# Modulation transfer of catalytic deprotection

During the post-exposure bake of a chemically amplified resist, photogenerated acid diffuses while it catalyses the removal of protecting groups. The acid image and the deprotection image are different quantities: the first is a concentration at one instant, the second is a record accumulated over the whole bake. This section derives the factor by which diffusion reduces the modulation of the record.

## Model and statement of the result

Let $h(x,\tau)$ be the acid concentration at lateral position $x$ and time $\tau$ after the start of the bake, which ends at $\tau=t$. The film is uniform in the other two directions. The initial acid image is

$$
h(x,0)=\bar h\,(1+M\cos qx),\qquad q=\frac{2\pi}{P},\qquad 0<M\le 1, \tag{1}
$$

where $P$ is the pitch. Modulation means the amplitude of the cosine divided by the mean, so $M$ is the initial acid modulation.

Acid moves with a constant diffusion coefficient $D>0$. It is neither generated, consumed nor lost during the bake, so the total acid is constant. The protecting groups are fixed in space. The fraction $m(x,\tau)$ that is still protected starts at 1 and obeys

$$
\frac{\partial m}{\partial \tau}=-k\,h\,m, \tag{2}
$$

with constant $k$. At each $x$ this is an ordinary differential equation in time, and its solution gives the conversion $C=1-m$ at the end of the bake:

$$
C(x)=1-e^{-A(x)},\qquad A(x)=k\int_0^t h(x,\tau)\,d\tau . \tag{3}
$$

For $A\ge 0$ the exponential satisfies $A-A^2/2\le 1-e^{-A}\le A$. The relative difference between $C$ and $A$ is therefore at most $A/2$. Low conversion means $A\ll1$ at every $x$, and to leading order $C=A$.

Without diffusion, $A=k\bar h t\,(1+M\cos qx)$. The result to be derived is that diffusion changes this to

$$
A(x)=k\bar h t\,\bigl[1+M\,T(s)\cos qx\bigr],\qquad
T(s)=\frac{1-e^{-s}}{s},\qquad s=q^2Dt . \tag{4}
$$

The modulation of the deprotection image is $M\,T(s)$. The factor $T$ is the modulation transfer of catalytic deprotection.

## First derivation: decay of a Fourier mode

This route starts from the diffusion equation,

$$
\frac{\partial h}{\partial\tau}=D\,\frac{\partial^2h}{\partial x^2}, \tag{5}
$$

with $h$ periodic in $x$ with period $P$.

**The mean.** Integrating (5) over one period gives

$$
\frac{d}{d\tau}\,\frac1P\int_0^P h\,dx=\frac DP\left[\frac{\partial h}{\partial x}\right]_0^P=0 .
$$

The mean acid concentration stays at $\bar h$.

**The modulated part.** Define the cosine amplitude

$$
h_1(\tau)=\frac2P\int_0^P h(x,\tau)\cos qx\,dx .
$$

Differentiate it in time, insert (5), and integrate by parts twice:

$$
\frac{dh_1}{d\tau}
=\frac{2D}{P}\left\{\left[\frac{\partial h}{\partial x}\cos qx+q\,h\sin qx\right]_0^P-q^2\int_0^P h\cos qx\,dx\right\}.
$$

The bracket vanishes because $h$, its slope and the trigonometric functions have period $P$. What remains is

$$
\frac{dh_1}{d\tau}=-q^2D\,h_1,\qquad h_1(0)=\bar hM,
$$

so that $h_1(\tau)=\bar hM\,e^{-q^2D\tau}$.

The same calculation for the harmonic of wavenumber $nq$, sine or cosine, gives decay at the rate $n^2q^2D$. All these other amplitudes are zero at the start, so they remain zero. The acid image is therefore

$$
h(x,\tau)=\bar h\left[1+M\,e^{-q^2D\tau}\cos qx\right]. \tag{6}
$$

**Accumulation.** Insert (6) in the definition of $A$. The constant term integrates to $k\bar ht$, and the modulated term needs

$$
\int_0^t e^{-q^2D\tau}\,d\tau=\frac{1-e^{-q^2Dt}}{q^2D}=t\,\frac{1-e^{-s}}{s}.
$$

Taking out the common factor $k\bar ht$ gives (4).

## Second derivation: the time spent by wandering acid

This route follows acid molecules instead of a concentration field, and it carries out the time integral in real space before any wavenumber appears. Its premise is a displacement law: after a time $\tau$, the displacement $u$ of an acid molecule along $x$ is normally distributed with zero mean and variance $2D\tau$, whatever its starting point. The probability density is

$$
g(u,\tau)=\frac{1}{\sqrt{4\pi D\tau}}\;e^{-u^2/(4D\tau)} . \tag{7}
$$

**The catalytic kernel.** Acid that starts at $x'$ contributes to deprotection at $x$ in proportion to the expected time it spends there. In the expected conversion at leading order,

$$
A(x)=kt\int_{-\infty}^{\infty}h(x',0)\,G(x-x')\,dx',\qquad
G(u)=\frac1t\int_0^t g(u,\tau)\,d\tau . \tag{8}
$$

The order of the two integrals may be exchanged because both factors are non-negative. Since $G$ is an average of normalized densities, its integral over $u$ is 1.

To find $G$, write $\tau^{-1/2}d\tau=d(2\tau^{1/2})$ and integrate by parts for $u\neq0$:

$$
tG(u)=\sqrt{\frac{t}{\pi D}}\;e^{-u^2/(4Dt)}-\frac{u^2}{4D\sqrt{\pi D}}\int_0^t\tau^{-3/2}e^{-u^2/(4D\tau)}\,d\tau .
$$

In the remaining integral substitute $v=|u|/(2\sqrt{D\tau})$, for which $\tau^{-3/2}d\tau=-(4\sqrt D/|u|)\,dv$. The integral becomes

$$
\frac{4\sqrt D}{|u|}\int_{|u|/(2\sqrt{Dt})}^{\infty}e^{-v^2}dv
=\frac{2\sqrt{\pi D}}{|u|}\,\operatorname{erfc}\frac{|u|}{2\sqrt{Dt}} .
$$

Hence

$$
G(u)=\frac{1}{\sqrt{\pi Dt}}\;e^{-u^2/(4Dt)}-\frac{|u|}{2Dt}\,\operatorname{erfc}\frac{|u|}{2\sqrt{Dt}} , \tag{9}
$$

which also holds at $u=0$ by direct integration of (7).

**Its slope and curvature.** Differentiate (9) for $u>0$. The derivative of the Gaussian cancels the term that comes from differentiating the complementary error function, and

$$
G'(u)=-\frac{1}{2Dt}\operatorname{erfc}\frac{u}{2\sqrt{Dt}},\qquad
G''(u)=\frac{g(u,t)}{Dt}. \tag{10}
$$

The slope just to the right of the origin is $G'(0^+)=-1/(2Dt)$. Because $G$ is even, the slope just to the left has the opposite sign. The kernel has a kink at the origin.

**Response to a cosine.** Put (1) into (8). The constant part gives $k\bar ht$. Because $G$ is even, the sine part of $\cos q(x-u)$ integrates to zero, and the modulated part gives $k\bar htM\,T\cos qx$ with

$$
T=2\int_0^\infty G(u)\cos qu\,du .
$$

Integrate by parts twice. The boundary terms at infinity vanish, as does the term containing $\sin qu$ at the origin, but the slope at the origin survives:

$$
T=-\frac{2}{q^2}\left[G'(0^+)+\int_0^\infty G''(u)\cos qu\,du\right]. \tag{11}
$$

By (10), the last integral requires the cosine transform of the Gaussian,

$$
J(q)=\int_{-\infty}^{\infty}g(u,t)\cos qu\,du .
$$

From (7), $u\,g=-2Dt\,\partial g/\partial u$. Therefore

$$
\frac{dJ}{dq}=-\int_{-\infty}^{\infty}u\,g\sin qu\,du
=2Dt\int_{-\infty}^{\infty}\frac{\partial g}{\partial u}\sin qu\,du=-2Dt\,q\,J .
$$

With $J(0)=1$ this gives $J=e^{-q^2Dt}$. Half of it belongs to $u>0$, and (11) becomes

$$
T=-\frac{2}{q^2}\left[-\frac{1}{2Dt}+\frac{e^{-q^2Dt}}{2Dt}\right]=\frac{1-e^{-q^2Dt}}{q^2Dt},
$$

which is (4) again.

## What each route assumes

Both routes use the following premises:

- Deprotection is first order in acid, with a constant $k$ and immobile protecting groups.
- Conversion is low everywhere, so that $C=A$ to leading order.
- The total acid is constant.
- $D$ is the same at every position and time, and in particular does not depend on the local conversion.

The first route further assumes a concentration field that obeys the diffusion equation and is periodic. It needs no statement about the paths of individual molecules.

The second route assumes the normal displacement law (7) and an unbounded lateral direction. It needs neither the diffusion equation nor a periodic image: equation (8) applies to any bounded initial acid profile. Nor does it need the molecules to move independently of one another, because the expected conversion at leading order is a sum of single-molecule contributions, and the expectation of a sum is the sum of the expectations.

The role of constant total acid can be displayed by relaxing it. Let acid also disappear at a uniform first-order rate $\beta>0$, and set $b=\beta t$. Every acid amplitude then acquires the factor $e^{-\beta\tau}$, and the deprotection modulation divided by $M$ becomes

$$
T_b=\frac{\int_0^t e^{-(q^2D+\beta)\tau}d\tau}{\int_0^t e^{-\beta\tau}d\tau}
=\frac{b}{1-e^{-b}}\;\frac{1-e^{-(s+b)}}{s+b}. \tag{12}
$$

For $b\to0$ this returns $T(s)$. For $s\to\infty$ at fixed $b$, the product $sT_b$ tends to $b/(1-e^{-b})$, which is greater than 1. The coefficient 1 in the law $T\simeq1/s$ thus rests on the conservation of acid.

## Weak and strong diffusion

Equation (4) can be read as a time average:

$$
T=\frac1t\int_0^t e^{-q^2D\tau}\,d\tau .
$$

The integrand falls from 1 to $e^{-s}$, so $e^{-s}<T<1$ for $s>0$. The deprotection image retains a larger fraction of the initial modulation than the acid image present at the end of the bake.

For weak diffusion, expansion of the exponential gives $T=1-s/2+\dots$, whereas the final acid factor is $e^{-s}=1-s+\dots$. The initial loss of modulation is half as large. In real space, the variance of the kernel $G$ is the time average of $2D\tau$, which is $Dt$, whereas the final acid displacement has variance $2Dt$.

For strong diffusion,

$$
T\simeq\frac1s=\frac{1}{q^2Dt}\qquad(s\gg1), \tag{13}
$$

and the relative amount by which $T$ lies below $1/s$ is $1-sT=e^{-s}$. The final acid modulation falls exponentially in $s$, but the deprotection modulation falls as a power.

The curve of $T$ bends onto the straight line $1/s$ as diffusion becomes strong, while that of the final acid factor $e^{-s}$ keeps steepening and drops far below it. All three are plotted against $s=q^2Dt$ on logarithmic axes, for low conversion and constant total acid; no other parameter enters.

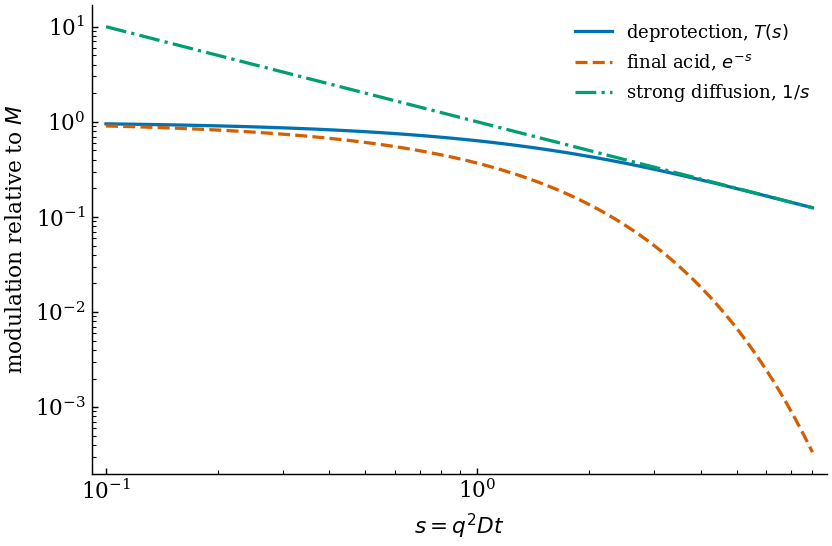

The two derivations give two readings of this power law. In the first, the amplitude of the deprotection image is

$$
k\bar htM\,T=\frac{k\bar hM}{q^2D}\,(1-e^{-s}),
$$

which rises with time towards a ceiling while the mean $k\bar ht$ grows in proportion to time. Acid that has become uniform adds to the mean and leaves the amplitude as it was. In the second, the term $1/(q^2Dt)$ in (11) comes from the kink of the kernel at the origin, and the remaining term comes from its smooth curvature.

Strong diffusion and low conversion can hold together. The conditions $q^2Dt\gg1$ and $k\bar ht\ll1$ require $k\bar h\ll q^2D$: the mean deprotection rate must be small compared with the decay rate of the acid modulation.

## A model resist at a pitch of 300 nm

Consider a model resist with acetal protecting groups, exposed at 248 nm with a pitch of 300 nm and baked at 90 °C for 60 s. In the model, the exposure wavelength enters through the initial acid image, and the bake temperature through $D$ and $k$. Take an assumed diffusion coefficient $D=$ 20 nm²/s, an assumed mean deprotection rate $k\bar h=$ 0.001 s⁻¹ and an assumed initial modulation $M=$ 0.6.

The wavenumber is $q=$ 0.0209 nm⁻¹, and $s=$ 0.526. The root-mean-square displacement of the acid along $x$ at the end of the bake is $\sqrt{2Dt}=$ 49.0 nm, and the root-mean-square width of the catalytic kernel is $\sqrt{Dt}=$ 34.6 nm. The transfer factor is $T=$ 0.778, so the deprotection modulation is $MT=$ 0.467. The final acid modulation is $Me^{-s}=$ 0.354.

The table keeps the bake time and varies $D$ over assumed values. Its last column is also the relative amount by which $T$ lies below $1/s$.

| $D$ (nm²/s) | $s=q^2Dt$ | $T$ | $1/s$ | $e^{-s}$ |
|---:|---:|---:|---:|---:|
| 5 | 0.132 | 0.937 | 7.60 | 0.877 |
| 20 | 0.526 | 0.778 | 1.90 | 0.591 |
| 100 | 2.63 | 0.353 | 0.380 | 0.0719 |
| 500 | 13.2 | 0.0760 | 0.0760 | 1.93 × 10⁻⁶ |

**Depletion of protecting groups.** The low-conversion step can be checked with (3), which retains depletion. Write $a=k\bar ht$ and $\mu=MT$, so that $A=a(1+\mu\cos qx)$. The expansion $e^{-z\cos\theta}=I_0(z)-2I_1(z)\cos\theta+\dots$, in which $I_n$ are modified Bessel functions and the omitted terms are higher harmonics, gives the ratio of the fundamental amplitude of $C$ to its mean:

$$
\mu_C=\frac{2e^{-a}I_1(a\mu)}{1-e^{-a}I_0(a\mu)} . \tag{14}
$$

As $a\to0$, $I_1(a\mu)\to a\mu/2$ and $I_0(a\mu)\to1$ up to terms of order $a^2$, so $\mu_C\to\mu$. For the model resist with $D=$ 20 nm²/s, $a=$ 0.0600 and $\mu_C=$ 0.454, which is 2.7 % below the low-conversion value $\mu=$ 0.467.